# Appendix: Finite-difference centres and second moments of Wannier functions

## 1. Conventions

Bloch functions are written $\psi_{n\mathbf k}(\mathbf r)=e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}(\mathbf r)$, with $u_{n\mathbf k}$ cell-periodic and normalised to one over a unit cell. The band $n$ is isolated, and its phases are chosen so that $\psi_{n,\mathbf k+\mathbf G}=\psi_{n\mathbf k}$ for each reciprocal lattice vector $\mathbf G$. This means $u_{n,\mathbf k+\mathbf G}=e^{-i\mathbf G\cdot\mathbf r}u_{n\mathbf k}$. On a uniform mesh of $N$ wave vectors the Wannier function of the home cell is

$$w_n(\mathbf r)=\frac1N\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}(\mathbf r),$$

which is normalised over the $N$ cells of the periodic crystal.

Replacing $u_{n\mathbf k}$ by $e^{-i\mathbf k\cdot\mathbf R}u_{n\mathbf k}$, with $\mathbf R$ a lattice vector, turns $w_n(\mathbf r)$ into $w_n(\mathbf r-\mathbf R)$, because $u_{n\mathbf k}$ is cell-periodic. The new phases keep the periodicity in $\mathbf k$, since $e^{-i\mathbf G\cdot\mathbf R}=1$. The replacement is therefore a change of home cell: it moves the function by $\mathbf R$ and leaves its shape alone.

For $u$ differentiable in $\mathbf k$, the Blount formulas for an infinite crystal are

$$\langle\mathbf r\rangle_n=\overline{\mathbf A},\qquad \mathbf A=i\langle u_{n\mathbf k}|\nabla_{\mathbf k}u_{n\mathbf k}\rangle,\qquad \langle r^2\rangle_n=\overline{\textstyle\sum_\alpha\langle\partial_\alpha u_{n\mathbf k}|\partial_\alpha u_{n\mathbf k}\rangle},$$

where the bar is the average over the Brillouin zone. The spread is $\Omega_n=\langle r^2\rangle_n-|\langle\mathbf r\rangle_n|^2$.

On the mesh, derivatives are built from the overlaps, or links,

$$M_{nn}(\mathbf k,\mathbf b)=\langle u_{n\mathbf k}|u_{n,\mathbf k+\mathbf b}\rangle .$$

The vectors $\mathbf b$ join neighbouring mesh points, and their weights satisfy $\sum_{\mathbf b}w_b\,b_\alpha b_\beta=\delta_{\alpha\beta}$. The set contains $-\mathbf b$ along with $\mathbf b$, at equal weight.

In one dimension with lattice constant $a$, the two neighbours are $\pm b$ with $b=2\pi/(Na)$ and $w_b=1/(2b^2)$. Because $M(k,-b)=M(k-b,b)^*$, the two directions contribute equally to each sum below. It suffices to keep $+b$ and to use the weight $1/b^2$.

## 2. The Rice–Mele chain on 8 points

The model has site A at $x=0$ and site B at $x=a/2$ in each cell, with site energies $+\Delta$ and $-\Delta$, $\Delta>0$. The matrix element is $t_1$ between A and B of one cell, and $t_2$ between B and the A of the next cell. The position operator is taken as diagonal in the site orbitals. With the phase $e^{ik x}$ of each site taken out, the Hamiltonian is

$$H(k)=\begin{pmatrix}\Delta&f\\ f^*&-\Delta\end{pmatrix},\qquad f=t_1e^{ika/2}+t_2e^{-ika/2}.$$

Its lower band has energy $-\varepsilon$, with $\varepsilon=\sqrt{\Delta^2+t_1^2+t_2^2+2t_1t_2\cos ka}$. A normalised eigenvector is

$$u_k=\frac{1}{\sqrt{2\varepsilon(\varepsilon+\Delta)}}\begin{pmatrix}-(t_1+t_2e^{-ika})\\(\varepsilon+\Delta)\,e^{-ika/2}\end{pmatrix}.$$

Under $k\to k+2\pi/a$ the A component is unchanged and the B component changes sign. This is the required factor $e^{-iGx}$ at $x=0$ and $x=a/2$.

The assumed parameters are $t_1/\Delta=$ 1.5 and $t_2/\Delta=$ 0.5. The mesh is $k_j=jb$ with $j=0,\dots,7$ and $ba=\pi/4$.

Write the links as $M_j=\langle u_{k_j}|u_{k_{j+1}}\rangle=|M_j|e^{i\varphi_j}$, and define the mean phase $\vartheta_0=-\frac18\sum_j\varphi_j$. New phases $u_{k_j}\to e^{i\beta_j}u_{k_j}$ change $\varphi_j$ to $\varphi_j+\beta_{j+1}-\beta_j$. The choice

$$\beta_0=0,\qquad \beta_{j+1}=\beta_j-\vartheta_0-\varphi_j$$

gives each link the same phase $-\vartheta_0$. It closes around the zone, because $\beta_8=-8\vartheta_0-\sum_j\varphi_j=0$. From here on the chain is in this gauge; Section 6 shows that it minimises the spread.

If the home cell is moved by $R=ma$, the links become

$$M_j=|M_j|e^{-i\theta_m},\qquad \theta_m=\vartheta_0+m\,\frac{\pi}{4}.$$

Two averages of the moduli are needed, $\mu=\frac18\sum_j|M_j|$ and $\nu=\frac18\sum_j|M_j|^2$. For the assumed parameters $\vartheta_0=$ 0.3150, $\mu=$ 0.9850 and $\nu=$ 0.9703.

## 3. An attempt that goes wrong

**The argument in this section is wrong, and so is its answer.**

> Neighbouring mesh points are close, so $u_{k+b}-u_k$ stands for $b\,\partial_ku_k$. Projecting on $u_k$ gives
> $$bA\simeq \mathrm{Re}\,i\langle u_k|u_{k+b}-u_k\rangle=-\mathrm{Im}\,M(k,b),$$
> and taking the norm gives
> $$b^2\langle\partial_ku|\partial_ku\rangle\simeq\|u_{k+b}-u_k\|^2=2-2\,\mathrm{Re}\,M(k,b).$$
> The centre and second moment are then
> $$\langle x\rangle^{L}=-\frac{1}{Nb}\sum_k\mathrm{Im}\,M,\qquad \langle x^2\rangle^{L}=\frac{1}{Nb^2}\sum_k(2-2\,\mathrm{Re}\,M).$$
> Both have the Blount formulas as their limit for $b\to0$. The Blount spread does not depend on the home cell, so this one does not either, and any home cell may be used.
>
> Take $m=2$. With equal link phases,
> $$\Omega^{L}=\frac{1}{b^2}\left[2-2\mu\cos\theta_2-\mu^2\sin^2\theta_2\right].$$
> The lower-band Wannier function has its centre at 1.19 $a$ and a spread of 2.81 $a^2$.

## 4. The symptom

The last step of the attempt claims freedom in the choice of home cell, so the same formulas can be evaluated for the same function with $m=0$. They give a centre at 0.389 $a$ and a spread of 0.0548 $a^2$. The function was moved by two cells without a change of shape. Its reported spread changed by a factor of 51.2, and its reported centre moved by 0.804 $a$ instead of $2a$.

A further step to $m=3$ makes the contradiction plainer. The reported centre goes to 0.568 $a$, to the left of its value for $m=2$, although the function was moved to the right.

The origin of this behaviour shows in real space. Inserting the mesh sum for $w$ into $\langle w|e^{-ibx}|w\rangle$ leaves the pairs of wave vectors that differ by $b$, so that

$$\langle w|e^{-ibx}|w\rangle=\frac1N\sum_kM(k,b).$$

The formulas of the attempt are therefore

$$\langle x\rangle^L=\Big\langle\frac{\sin bx}{b}\Big\rangle,\qquad \langle x^2\rangle^L=\Big\langle\frac{2-2\cos bx}{b^2}\Big\rangle .$$

The position has been replaced by a sine, and its square by a function that is not the square of this sine. For a function concentrated on a single site at $x=X$, whose spread is zero, the result is

$$\Omega^L=\frac{2-2\cos bX-\sin^2bX}{b^2}=\frac{(1-\cos bX)^2}{b^2}.$$

This vanishes at $X=0$ and grows as the site is moved away from the origin up to $bX=\pi$. The number measures distance from the origin along with width.

## 5. The faulty line

The faulty line is the first one: "Neighbouring mesh points are close, so $u_{k+b}-u_k$ stands for $b\,\partial_ku_k$." At fixed $b$ this needs $|M-1|\ll1$, and closeness of the mesh points does not provide that for each home cell. A move by $R$ multiplies the link by $e^{-ibR}$. For $m=2$ on 8 points $bR=\pi/2$, so the link is turned by a right angle however smooth the band is.

In geometric terms, a link of modulus one and phase $\varphi$ should contribute $-\varphi$ to the centre and $\varphi^2$ to the second moment, apart from the prefactors $1/(Nb)$ and $1/(Nb^2)$. With the same prefactors, the attempt uses $-\sin\varphi$ and the squared chord $2-2\cos\varphi$. Arc lengths add when the home cell is moved; sines and chords do not.

The appeal to the limit does not repair this. Agreement for $b\to0$ at fixed $R$ constrains the leading order in $b$. Independence of the home cell at fixed $b$ is a separate property, and it has to be proved for the mesh formula itself.

## 6. The mended derivation

**Expansion of the links.** For differentiable $u$,

$$M_{nn}(\mathbf k,\mathbf b)=1-i\,\mathbf b\cdot\mathbf A+\tfrac12 b_\alpha b_\beta\langle u|\partial_\alpha\partial_\beta u\rangle+O(b^3),$$

with repeated indices summed. Here $\mathbf A$ is real because $\langle u|u\rangle=1$. A second derivative of the norm gives $\mathrm{Re}\langle u|\partial_\alpha\partial_\beta u\rangle=-\mathrm{Re}\langle\partial_\alpha u|\partial_\beta u\rangle$. Phase and modulus are now treated separately:

$$\mathrm{Im}\ln M_{nn}=-\mathbf b\cdot\mathbf A+O(b^2),$$

$$1-|M_{nn}|^2=b_\alpha b_\beta\left[\mathrm{Re}\langle\partial_\alpha u|\partial_\beta u\rangle-A_\alpha A_\beta\right]+O(b^3).$$

The bracket is the quantum metric $g_{\alpha\beta}$. Adding the square of the phase restores the term $A_\alpha A_\beta$:

$$1-|M_{nn}|^2+(\mathrm{Im}\ln M_{nn})^2=b_\alpha b_\beta\,\mathrm{Re}\langle\partial_\alpha u|\partial_\beta u\rangle+O(b^3).$$

**The formulas.** Multiplication by the weights and the condition $\sum_{\mathbf b}w_bb_\alpha b_\beta=\delta_{\alpha\beta}$ lead to

$$\boxed{\;\bar{\mathbf r}_n=-\frac1N\sum_{\mathbf k\mathbf b}w_b\,\mathbf b\,\mathrm{Im}\ln M_{nn}(\mathbf k,\mathbf b)\;}$$

$$\boxed{\;\langle r^2\rangle_n=\frac1N\sum_{\mathbf k\mathbf b}w_b\left[1-|M_{nn}(\mathbf k,\mathbf b)|^2+\big(\mathrm{Im}\ln M_{nn}(\mathbf k,\mathbf b)\big)^2\right]\;}$$

Since $w_b$ scales as $b^{-2}$, the remainders contribute terms of order $b$ or higher. Both expressions therefore tend to the Blount formulas as $b\to0$.

**Change of home cell at fixed $b$.** Under $u_{n\mathbf k}\to e^{-i\mathbf k\cdot\mathbf R}u_{n\mathbf k}$,

$$M_{nn}\to e^{i\mathbf k\cdot\mathbf R}e^{-i(\mathbf k+\mathbf b)\cdot\mathbf R}M_{nn}=e^{-i\mathbf b\cdot\mathbf R}M_{nn}.$$

The modulus is unchanged and the phase goes to $\mathrm{Im}\ln M_{nn}-\mathbf b\cdot\mathbf R$. This uses $M_{nn}\neq0$ and a logarithm that follows the phase. The principal branch does so if the phases lie between $-\pi$ and $\pi$ both before and after the move. The centre becomes

$$\bar{\mathbf r}_n+\frac1N\sum_{\mathbf k\mathbf b}w_b\,\mathbf b\,(\mathbf b\cdot\mathbf R)=\bar{\mathbf r}_n+\mathbf R .$$

The second moment becomes

$$\langle r^2\rangle_n+\frac1N\sum_{\mathbf k\mathbf b}w_b\left[-2(\mathbf b\cdot\mathbf R)\,\mathrm{Im}\ln M_{nn}+(\mathbf b\cdot\mathbf R)^2\right]=\langle r^2\rangle_n+2\mathbf R\cdot\bar{\mathbf r}_n+R^2 .$$

The added terms equal $|\bar{\mathbf r}_n+\mathbf R|^2-|\bar{\mathbf r}_n|^2$, so $\Omega_n$ is unchanged. No limit in $b$ was taken in this step.

**A form that shows the invariance.** Expanding the square below and using the formula for $\bar{\mathbf r}_n$ gives

$$\Omega_n=\frac1N\sum_{\mathbf k\mathbf b}w_b\left(1-|M_{nn}|^2\right)+\frac1N\sum_{\mathbf k\mathbf b}w_b\left(\mathrm{Im}\ln M_{nn}+\mathbf b\cdot\bar{\mathbf r}_n\right)^2 .$$

In the second sum, the shift of the phase by $-\mathbf b\cdot\mathbf R$ cancels against the shift of $\mathbf b\cdot\bar{\mathbf r}_n$.

For the chain the first sum does not depend on the phases of $u_k$, and the second is non-negative. The gauge of Section 2 has $\mathrm{Im}\ln M_j=-\vartheta_0$ and $b\bar x=\vartheta_0$, so the second sum vanishes. This gauge therefore minimises the mesh spread, and the minimum is

$$\Omega=\frac{1-\nu}{b^2}.$$

**Result for the chain.** The centre is $\bar x=\vartheta_0/b=$ 0.401 $a$ for $m=0$ and $\bar x+ma$ for home cell $m$. The spread is 0.0481 $a^2$ for each of them. The eigenvector as first written in Section 2, without the phases $\beta_j$, has a mesh spread of 0.0487 $a^2$.

## 7. Size of the error

The difference between the spread of the attempt and the right mesh spread follows from the two closed forms:

$$\Omega^L-\Omega=\frac{1}{b^2}\left\{\frac18\sum_j(1-|M_j|)^2+\mu(1-\cos\theta_m)\left[2-\mu(1+\cos\theta_m)\right]\right\}.$$

Both terms are non-negative because $0<\mu\le1$, so the attempt does not underestimate the spread. Its dependence on the home cell comes from the second term. The derivative

$$\frac{d\Omega^L}{d\theta}=\frac{2\mu\sin\theta\,(1-\mu\cos\theta)}{b^2}$$

is non-negative for $0\le\theta\le\pi$, so the error grows with $|\theta_m|$ up to $\pi$.

For the chain with the assumed parameters, in units of $a$ and $a^2$:

| Home cell $m$ | Right centre | Centre of the attempt | Right spread | Spread of the attempt | Error of the spread |
|---:|---:|---:|---:|---:|---:|
| −1 | −0.599 | −0.568 | 0.0481 | 0.0724 | 0.0243 |
| 0 | 0.401 | 0.389 | 0.0481 | 0.0548 | 0.00673 |
| 1 | 1.40 | 1.12 | 0.0481 | 0.545 | 0.497 |
| 2 | 2.40 | 1.19 | 0.0481 | 2.81 | 2.76 |
| 3 | 3.40 | 0.568 | 0.0481 | 5.77 | 5.72 |

The phases $-\theta_m$ of all five rows lie between $-\pi$ and $\pi$, so the principal logarithm reproduces the right columns.

How does the reported spread depend on where the choice of home cell puts the Wannier function? The plot shows both spreads on a logarithmic scale against the right centre, for 8 mesh points, $t_1/\Delta=$ 1.5 and $t_2/\Delta=$ 0.5; the points are the five home cells of the table, and the curve continues the closed form of the attempt between them. The attempt comes close to the right spread only near the origin and rises away from it on both sides, while the right spread is the same for each home cell.

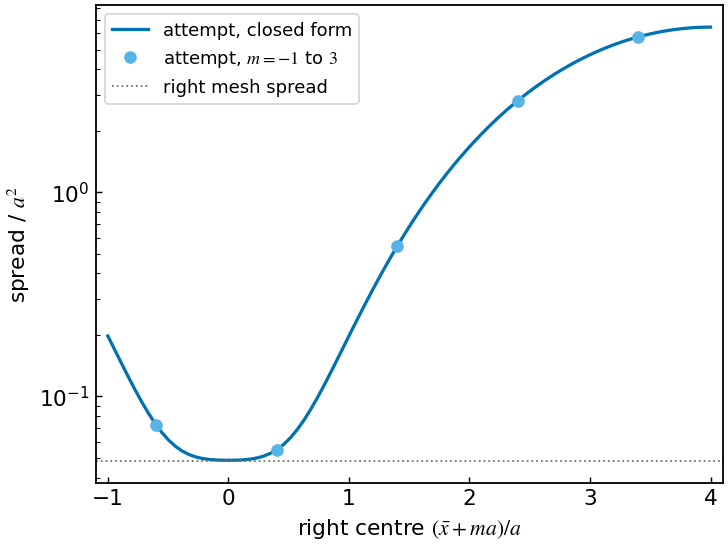

The answer of Section 3, 2.81 $a^2$, is 58.4 times the right spread of 0.0481 $a^2$. Its centre is too small by 1.21 $a$. With $m=0$ the same formulas overestimate the spread by 14.0 %, so a check confined to that home cell would miss most of the error found at $m=2$.

The closed form also gives the approach to the limit. Hold $X=\bar x+ma$ fixed and let $b\to0$. Then $|M_j|=1-\tfrac12b^2g+O(b^3)$, with $g$ the metric of the chain at $k_j$, and $\theta_m=bX$. To leading order

$$\Omega^L-\Omega\simeq\frac{b^2}{4}\,\overline{\left(g+X^2\right)^2}.$$

The error vanishes as $b^2$, which is why the limit $b\to0$ fails to expose it. Since $g\ge0$, its coefficient grows with the distance $|X|$ of the Wannier function from the origin.